Dear colleague,

You plan to hold an oxygen vacancy gradient across a ceria disc and want to know whether a linear profile leaves the disc free of stress. In linear elasticity it does. That conclusion rests on the assumption that squares of displacement gradients may be dropped. Below I keep those squares and work out the first stress they produce.

**The result with small gradients**

Let $\delta$ be the oxygen deficiency in $\mathrm{CeO}_{2-\delta}$, and let the stress-free strain, measured from the mid-plane composition, be isotropic:

$$\varepsilon^*_{ij}=e\,\delta_{ij},\qquad e=\beta\,(\delta-\delta_0),$$

with constant $\beta$. Here $\delta_{ij}$ is the Kronecker symbol and $\delta_0$ the mid-plane deficiency. The disc is simply connected and free of loads, with uniform isotropic elastic constants. It is unstressed if and only if $\varepsilon^*_{ij}$ is itself the strain of some displacement field. In linear theory this requires

$$\varepsilon^*_{ij,kl}+\varepsilon^*_{kl,ij}-\varepsilon^*_{ik,jl}-\varepsilon^*_{jl,ik}=0 .$$

Taking $i=j$ and $k=l\neq i$ gives $e_{,ii}+e_{,kk}=0$ (no sum) for each of the three pairs of axes, so all three pure second derivatives vanish. Taking $i=j$ with $k$ and $l$ the two other axes gives $e_{,kl}=0$. Hence $e$ must be linear in position. Conversely, a linear $e$ satisfies all the conditions.

Put $z=0$ at the mid-plane and the origin at the disc centre. For $e=\kappa z$, with $\kappa=\beta\,d\delta/dz$, the displacement is

$$\mathbf u=\kappa\left(xz,\;yz,\;\tfrac12(z^2-x^2-y^2)\right).$$

The planes $z=\text{const}$ become caps of curvature magnitude $\kappa$, bulging towards the more expanded face when $\kappa>0$.

**Where the assumption enters**

The compatibility condition uses the symmetric part of $\nabla\mathbf u$ as the strain. Lengths in the deformed body are set by $F^{T}F$ with $F=I+\nabla\mathbf u$. A stress-free state needs $F^{T}F=(1+\kappa z)^2I$. Inserting the displacement above gives instead

$$F^{T}F-(1+\kappa z)^2I=\kappa^2\begin{pmatrix}x^2&xy&0\\xy&y^2&0\\0&0&x^2+y^2\end{pmatrix}.$$

With $r^2=x^2+y^2$, the in-plane part is a radial strain of $\tfrac12\kappa^2r^2$ and no hoop strain. It comes from the tilt $\kappa r$ of the cap: a radial line that tilts without moving inwards becomes longer.

**The first correction**

The disc can reduce this mismatch by a further radial displacement $w(r)$ of order $\kappa^2$. To that order the elastic strains are

$$e_r=w'+\tfrac12\kappa^2r^2,\qquad e_\theta=\frac{w}{r}.$$

Let the thickness $h$ be small compared with the disc radius $a$, so that plane stress applies at leading order in $h/a$. With Young's modulus $E$ and Poisson's ratio $\nu$,

$$\sigma_r=\frac{E}{1-\nu^2}(e_r+\nu e_\theta),\qquad \sigma_\theta=\frac{E}{1-\nu^2}(e_\theta+\nu e_r).$$

Tension is positive. Radial equilibrium, $(r\sigma_r)'=\sigma_\theta$, becomes

$$w''+\frac{w'}{r}-\frac{w}{r^2}=-\frac{3-\nu}{2}\,\kappa^2r .$$

The solution that is regular at the centre and has $\sigma_r(a)=0$ is

$$w=\frac{\kappa^2}{16}\left[(1-\nu)a^2r-(3-\nu)r^3\right],$$

which gives

$$\boxed{\;\sigma_r=\frac{E\kappa^2}{16}(a^2-r^2),\qquad \sigma_\theta=\frac{E\kappa^2}{16}(a^2-3r^2)\;}$$

The centre is in equal biaxial tension $E\kappa^2a^2/16$, and the rim is in hoop compression $E\kappa^2a^2/8$. Both are quadratic in $\kappa$, so reversing the gradient reverses the bulge but leaves these stresses unchanged.

**Does the disc keep its curvature?**

These stresses cost energy, which the disc can lower by bending less. Let it form a cap of curvature $k$ instead of $\kappa$. The stretching stresses then contain $k^2$ in place of $\kappa^2$, and bending adds an equal biaxial elastic strain $(k-\kappa)z$. The cross term between the two is odd in $z$ and integrates to zero. The energy is therefore

$$U=\pi a^2E\left[\frac{h^3(k-\kappa)^2}{12(1-\nu)}+\frac h6\left(\frac{k^2a^2}{8}\right)^2\right].$$

Setting $dU/dk=0$ gives

$$\kappa-k=\frac{(1-\nu)a^4}{16h^2}\,k^3 .$$

To first order, the relative loss of curvature within this family of caps is

$$p=\frac{(1-\nu)\,\kappa^2a^4}{16h^2}.$$

The boxed stresses, which use the full $\kappa$, therefore require $p\ll1$ as well as $\kappa a\ll1$.

**Numbers for the membrane**

Take a disc of thickness 1 mm and radius 10 mm, with $\delta$ differing by 0.01 between its faces. For the material I use a model with assumed values $\beta=$ 0.1, $E=$ 200 GPa and $\nu=$ 0.3. The stresses below belong to that model.

| Quantity | Value |
|---|---|
| Curvature $\kappa$ | 1.00 m⁻¹ |
| Tilt at the rim $\kappa a$ | 0.0100 |
| Height of the cap $\kappa a^2/2$ | 50.0 µm |
| Tension at the centre | 1.25 MPa |
| Hoop compression at the rim | 2.50 MPa |
| Relative loss of curvature $p$ | 4.38 × 10⁻⁴ |

For scale, suppose the same disc were held flat but left free to expand in its plane. The elastic strain would then be $-\kappa z$ in both in-plane directions, and the stress at the faces would have magnitude $E\kappa h/[2(1-\nu)]$, here 143 MPa. The rim compression of the free disc is a fraction

$$\frac{(1-\nu)\kappa a^2}{4h}=\;0.0175$$

of that. Letting the disc bend freely thus removes most of the stress, but not all of it.

In-plane stress in the free disc is plotted against $r/a$ from the boxed formulas, with $h=$ 1 mm, $a=$ 10 mm, a difference in $\delta$ of 0.01 between the faces, $\beta=$ 0.1 and $E=$ 200 GPa. Both components start from the same tension at the centre. The radial stress falls to zero at the rim, while the hoop stress changes sign at $r/a=$ 0.577 and ends in a compression twice as large as the central tension.

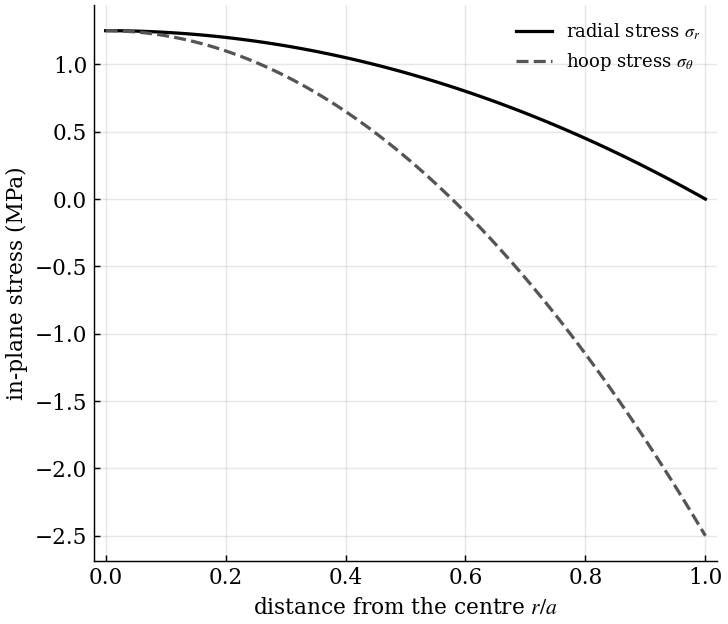

The correction can also be expressed as a composition. Suppose the deficiency had an additional lateral part $-\kappa^2r^2/(4\beta)$. Then $w=-\kappa^2r^3/4$ would make both in-plane elastic strains vanish at this order. From centre to rim that part amounts to a drop in $\delta$ of 2.50 × 10⁻⁴. A lateral variation of this size and form, but of opposite sign, would double the stresses in the box.

Thickness matters strongly. At a fixed difference in $\delta$ between the faces, $\kappa$ varies as $1/h$, the boxed stresses as $1/h^2$, and $p$ as $1/h^4$. For a disc of thickness 0.2 mm with the other values unchanged, $p$ rises to 0.273. The cubic equation then gives $k/\kappa=$ 0.839, whereas the first-order estimate $1-p$ gives 0.727. For that disc the first correction no longer suffices, even though the profile is still linear and the rim tilt $\kappa a$ is 0.0500.

For the thicker disc, then, a linear vacancy profile leaves a central tension of 1.25 MPa in the model. To lower it at a fixed difference in $\delta$, reduce the radius or increase the thickness: the stress scales as $(a/h)^2$.